# Suppression of molecular ions by an energy offset

In secondary-ion mass spectrometry (SIMS), an atomic ion and a molecular ion, or cluster, of nearly the same mass add to one signal when the mass filter passes both. If their emission-energy spectra differ, rejecting the slow ions changes their proportions in that signal. We derive the fraction of each species that survives this rejection, and from it the suppression of the cluster. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

**P1. Spectrum.** Each species leaves the surface at a steady rate as a singly charged positive ion. Its rate per unit of emission kinetic energy $E$ is taken to be

$$\frac{dI}{dE}=A\,\frac{E}{(E+U)^{q+1}},\qquad 0\le E<\infty, \tag{1}$$

with constants $A>0$, $U>0$ and $q>1$. We call $U$ the energy scale and $q$ the tail exponent. Equation (1) describes the ions themselves, so it includes any energy dependence of the ionisation probability.

**P2. Flight.** The ions move through static electric fields to an energy analyser, without colliding or fragmenting.

**P3. Detection.** The analyser passes ions whose total kinetic energy reaches a sharp threshold and rejects the rest. Apart from this threshold, the probability of counting an ion is independent of its emission energy and is absorbed in $A$.

**P4. Offset.** Changing the sample potential alters none of $A$, $U$ and $q$.

**P5. Two species.** One mass channel contains an atomic ion, labelled $a$, and a cluster ion, labelled $c$. Each obeys (1) with its own constants, and $q_c>q_a$.

## 2. From a voltage to an energy threshold

Measure potentials from the analyser entrance, and let $e$ be the elementary charge. With the sample at a positive potential $V_s$, an ion emitted at rest arrives with kinetic energy $eV_s$. Set the analyser threshold at this value, so that the whole spectrum passes. Now keep the threshold fixed and lower the sample potential to $V_s-\Delta V$, with $0\le\Delta V<V_s$.

> **Predict.** Which ions are lost: those emitted fast or those emitted slowly? Where is the dividing line?

By P2, energy is conserved, so an ion emitted with energy $E$ arrives with

$$K=E+e(V_s-\Delta V).$$

By P3 it passes if $K\ge eV_s$, that is, if

$$E\ge E_0,\qquad E_0\equiv e\,\Delta V. \tag{2}$$

The slow ions are lost, because an ion must make up the missing acceleration from its own emission energy. We call $E_0$ the energy offset.

## 3. The rate above the offset

By (1), (2) and P4, the count rate at offset $E_0$ is $A\,T(E_0)$, where

$$T(E_0)=\int_{E_0}^{\infty}\frac{E\,dE}{(E+U)^{q+1}}.$$

> **Predict.** Which substitution reduces the integrand to pure powers? At what point will the condition $q>1$ be needed?

Put $s=E+U$. The numerator becomes $s-U$, and the integrand splits into two powers:

$$T(E_0)=\int_{U+E_0}^{\infty}\left(s^{-q}-U s^{-q-1}\right)ds
=\left[-\frac{s^{1-q}}{q-1}+\frac{U s^{-q}}{q}\right]_{U+E_0}^{\infty}.$$

Both terms vanish at the upper limit because $q>1$. For $q\le1$ the integral of $s^{-q}$ would diverge, and the spectrum would have no finite total rate. The lower limit leaves

$$T(E_0)=\frac{1}{(q-1)(U+E_0)^{q-1}}-\frac{U}{q\,(U+E_0)^{q}}.$$

Over the common denominator $q(q-1)(U+E_0)^q$, the numerator is

$$q(U+E_0)-(q-1)U=U+qE_0,$$

and therefore

$$T(E_0)=\frac{U+qE_0}{q(q-1)\,(U+E_0)^{q}}. \tag{3}$$

## 4. The surviving fraction

> **Predict.** The fraction that survives must equal 1 at zero offset. Can you obtain it without doing another integral, and will it contain $A$?

The rate without an offset follows from (3) at $E_0=0$:

$$I=A\,T(0)=\frac{A}{q(q-1)\,U^{q-1}}.$$

The surviving fraction is $F(E_0)=A\,T(E_0)/I$. Both $A$ and $q(q-1)$ cancel, which gives

$$\boxed{F(E_0)=\frac{U^{q-1}\,(U+qE_0)}{(U+E_0)^{q}}} \tag{4}$$

Dividing numerator and denominator by $U^q$ gives the equivalent form

$$F=\frac{1+qx}{(1+x)^q},\qquad x=\frac{E_0}{U}.$$

Thus $F(0)=1$, and the offset enters through its ratio to the energy scale. As a check, differentiate (4):

$$-\frac{dF}{dE_0}=q(q-1)\,U^{q-1}\frac{E_0}{(U+E_0)^{q+1}}\equiv f(E_0). \tag{5}$$

The function $f$ is the spectrum (1) divided by $I$, as it must be: raising the threshold by $dE_0$ removes the fraction $f\,dE_0$ of the emitted ions. Since $f>0$ for $E_0>0$, the fraction $F$ falls steadily as the offset rises.

## 5. The power law

> **Predict.** At high energy the spectrum falls as $E^{-q}$. With what power of $E_0$ does $F$ fall?

Take a factor $qE_0$ out of the bracket in the numerator of (4), and a factor $E_0^q$ out of the denominator:

$$F=q\left(\frac{U}{E_0}\right)^{q-1}B,\qquad B=\frac{1+y/q}{(1+y)^q},\qquad y=\frac{U}{E_0}. \tag{6}$$

The binomial series $(1+y)^{-q}=1-qy+O(y^2)$ gives

$$B=1-\left(q-\frac1q\right)y+O(y^2). \tag{7}$$

Hence $B\to1$ as $E_0/U\to\infty$, and $F$ falls as $E_0^{-(q-1)}$. Integrating over the tail has raised the exponent by one.

Now apply this to the two species of P5. Let $R_0=I_c/I_a$ be the ratio of cluster counts to atomic counts at zero offset. At offset $E_0$ the ratio is

$$R=\frac{I_cF_c}{I_aF_a}=\frac{R_0}{S},\qquad S\equiv\frac{F_a}{F_c}. \tag{8}$$

We call $S$ the suppression factor. The total rate in the channel is $I_aF_a(1+R)$, so attributing all of it to the atomic ion overstates the atomic rate by the factor $1+R$.

> **Predict.** Four parameters enter $S$. Which of them set its exponent at large offset, and which enter its prefactor?

Inserting (4) for each species gives

$$S=\frac{U_a^{\,q_a-1}}{U_c^{\,q_c-1}}\;\frac{U_a+q_aE_0}{U_c+q_cE_0}\;\frac{(U_c+E_0)^{q_c}}{(U_a+E_0)^{q_a}}. \tag{9}$$

By (6) this equals $S_\infty B_a/B_c$, where

$$\boxed{S_\infty=\frac{q_a\,U_a^{\,q_a-1}}{q_c\,U_c^{\,q_c-1}}\;E_0^{\,n},\qquad n=q_c-q_a>0} \tag{10}$$

The ratio $B_a/B_c$ follows from (7):

$$\frac{S}{S_\infty}=1+\frac{\delta}{E_0}+O(E_0^{-2}),\qquad
\delta=\left(q_c-\frac1{q_c}\right)U_c-\left(q_a-\frac1{q_a}\right)U_a. \tag{11}$$

Under P1 to P5, and for offsets large compared with both $q_aU_a$ and $q_cU_c$, the cluster is therefore suppressed relative to the atom as a power of the offset: $R\propto E_0^{-n}$. The exponent is the difference of the tail exponents. All four parameters enter the prefactor and the leading correction.

## 6. Does each increase of the offset help?

> **Predict.** Equation (10) shows that $S$ grows without bound. Does $q_c>q_a$ also guarantee $S>1$ at small offsets?

Define the fractional loss of a species per unit increase of offset, $\lambda=-d\ln F/dE_0=f/F$. Dividing (5) by (4) gives

$$\lambda=\frac{q(q-1)E_0}{(U+E_0)(U+qE_0)}
=\frac{E_0}{(U+E_0)\left[\dfrac{U}{q(q-1)}+\dfrac{E_0}{q-1}\right]}. \tag{12}$$

From the definition of $S$,

$$\frac{d\ln S}{dE_0}=\lambda_c-\lambda_a.$$

For $E_0>0$, the last denominator in (12) decreases when $q$ increases, and it increases with $U$. So if $q_c>q_a$ and $U_c\le U_a$, then $\lambda_c>\lambda_a$ at every positive offset. In that case $S$ rises monotonically from 1, and each target value above 1 is reached at a single offset.

To see what happens when $U_c>U_a$, expand (12) for small offsets: $\lambda=q(q-1)E_0/U^2+O(E_0^2)$. Integrating $\lambda_c-\lambda_a$ from zero, where $S=1$, gives

$$\ln S=\frac{E_0^2}{2}\left[\frac{q_c(q_c-1)}{U_c^2}-\frac{q_a(q_a-1)}{U_a^2}\right]+O(E_0^3).$$

The bracket is negative when

$$\frac{U_c^2}{U_a^2}>\frac{q_c(q_c-1)}{q_a(q_a-1)}.$$

The answer to the prompt is therefore no. A cluster with a sufficiently large energy scale is enriched by a small offset, although the power law (10) suppresses it at large offsets.

## 7. The offset required and its cost

Suppose that the cluster-to-atom ratio must be brought down to a target $R_*<R_0$. By (8), this needs a suppression $S_*=R_0/R_*$. Solving $S_\infty=S_*$ gives the power-law estimate of the offset,

$$E_\infty=\left[S_*\,\frac{q_c\,U_c^{\,q_c-1}}{q_a\,U_a^{\,q_a-1}}\right]^{1/n}. \tag{13}$$

With the correction (11), the condition $S=S_*$ at the required offset $E_*$ reads $(E_*/E_\infty)^n(1+\delta/E_*+\dots)=1$. Taking the $n$th root and keeping first order in $\delta/E_\infty$ gives

$$E_*\simeq E_\infty-\frac{\delta}{n}. \tag{14}$$

> **Predict.** The offset also removes atomic ions. For $q_a=2$ and $q_c=4$, how much extra suppression is gained in the power-law range by giving up half of the remaining atomic signal?

In that range (6) gives $F_a\simeq q_a(U_a/E_0)^{q_a-1}$, so $E_0\simeq U_a(q_a/F_a)^{1/(q_a-1)}$. Substituting this in (10) eliminates the offset:

$$S\simeq\frac{q_a}{q_c}\left(\frac{U_a}{U_c}\right)^{q_c-1}\left(\frac{q_a}{F_a}\right)^{n/(q_a-1)}. \tag{15}$$

For $q_a=2$ and $q_c=4$ the last exponent is 2. Halving the atomic signal then multiplies the suppression by 4.

## 8. An energy window of finite width

Change P3 so that the analyser passes emission energies between $E_0$ and $E_0+W$, with the width $W$ fixed.

> **Predict.** Does the upper edge of the window change the exponent $n$?

The transmitted fraction is now $F(E_0)-F(E_0+W)$. By (5) and the mean value theorem, it equals $Wf(\bar E)$ for some $\bar E$ inside the window. As $E_0$ becomes large compared with $W$ and $U$, the ratio $\bar E/E_0$ tends to 1, and

$$F(E_0)-F(E_0+W)\simeq q(q-1)\,W\,U^{q-1}E_0^{-q}.$$

Dividing the atomic fraction by the cluster fraction cancels $W$ and gives the suppression with the window,

$$S_W\simeq\frac{q_a-1}{q_c-1}\,S_\infty. \tag{16}$$

Each signal falls with one more power of $E_0$ than before, so their ratio keeps the exponent $n$. The prefactor is smaller, because $q_a<q_c$.

## 9. Numerical illustration: Ni⁺ against Si₂H₂⁺

Consider a model of nickel in hydrogenated amorphous silicon, in which one mass channel is taken to consist of $^{58}\mathrm{Ni}^+$ and $^{28}\mathrm{Si}_2{}^{1}\mathrm{H}_2^+$. The given atomic masses are 57.935342 amu for $^{58}\mathrm{Ni}$, 27.976927 amu for $^{28}\mathrm{Si}$ and 1.007825 amu for $^{1}\mathrm{H}$. Taking each ion's mass as the sum of its atomic masses less one electron mass, the cluster is heavier by $\Delta m=$ 0.0342 amu. With $m$ the mass of the nickel ion, $m/\Delta m=$ 1700. We take a mass filter that passes both ions, and the threshold analyser of P3.

The following are assumed parameters, so the results belong to the model and not to the material:

- for Ni⁺, $q_a=$ 2 and $U_a=$ 4 eV;
- for Si₂H₂⁺, $q_c=$ 4 and $U_c=$ 3 eV;
- at zero offset, a cluster-to-atom ratio $R_0=$ 50.

These values give $n=2$ and $\delta=$ 5.25 eV. Since $U_c<U_a$, Section 6 shows that the suppression rises monotonically with the offset.

> **Predict.** When the offset doubles from 50 eV to 100 eV, will $S$ grow by more or by less than a factor of 4? Use the sign of $\delta$.

Equations (4), (8) and (10) give the following values.

| $E_0$ (eV) | $F_a$, Ni⁺ | $F_c$, Si₂H₂⁺ | $S$ | $S_\infty$ | $R$ |
|---|---|---|---|---|---|
| 10 | 0.490 | 0.0406 | 12.0 | 7.41 | 4.15 |
| 25 | 0.257 | 0.00452 | 56.8 | 46.3 | 0.881 |
| 50 | 0.143 | 6.95 × 10⁻⁴ | 205 | 185 | 0.243 |
| 100 | 0.0754 | 9.67 × 10⁻⁵ | 780 | 741 | 0.0641 |

Between the last two rows $S$ grows by a factor of 3.80, which is less than 4. Because $\delta>0$, the ratio $S/S_\infty$ approaches 1 from above, falling from 1.11 to 1.05 over this step.

How large must the offset be before the power law can be trusted? The plot compares the full suppression (9) with the power law (10) and its corrected form (11) on logarithmic axes, for $q_a=$ 2, $q_c=$ 4, $U_a=$ 4 eV and $U_c=$ 3 eV. The full curve starts near 1 and joins the straight line $S_\infty$ only well beyond $q_cU_c=$ 12 eV: at 25 eV the power law is still 18 % too low, whereas the corrected form is only 1.3 % too low.

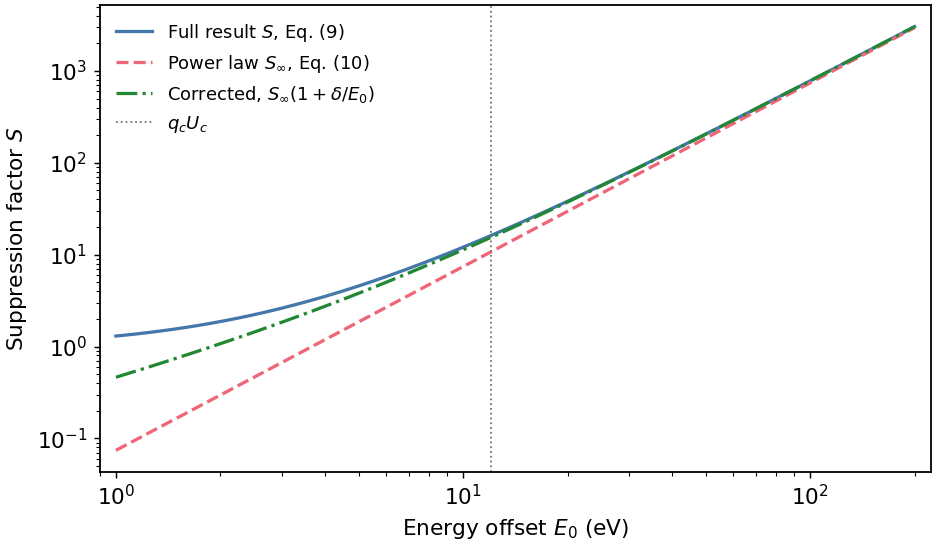

Finally, set the target $R_*=$ 0.1, which needs $S_*=$ 500. The power-law estimate (13) is $E_\infty=$ 82.16 eV, and the correction (14) lowers it to 79.53 eV. Solving (9) numerically gives $E_*=$ 79.51 eV, so by (2) the sample potential must be lowered by 79.5 V.

At this offset the model keeps 9.35 % of the Ni⁺ ions and a fraction 1.87 × 10⁻⁴ of the Si₂H₂⁺ ions. The factor $1+R$ by which the channel overstates the nickel rate falls from 51 to 1.1.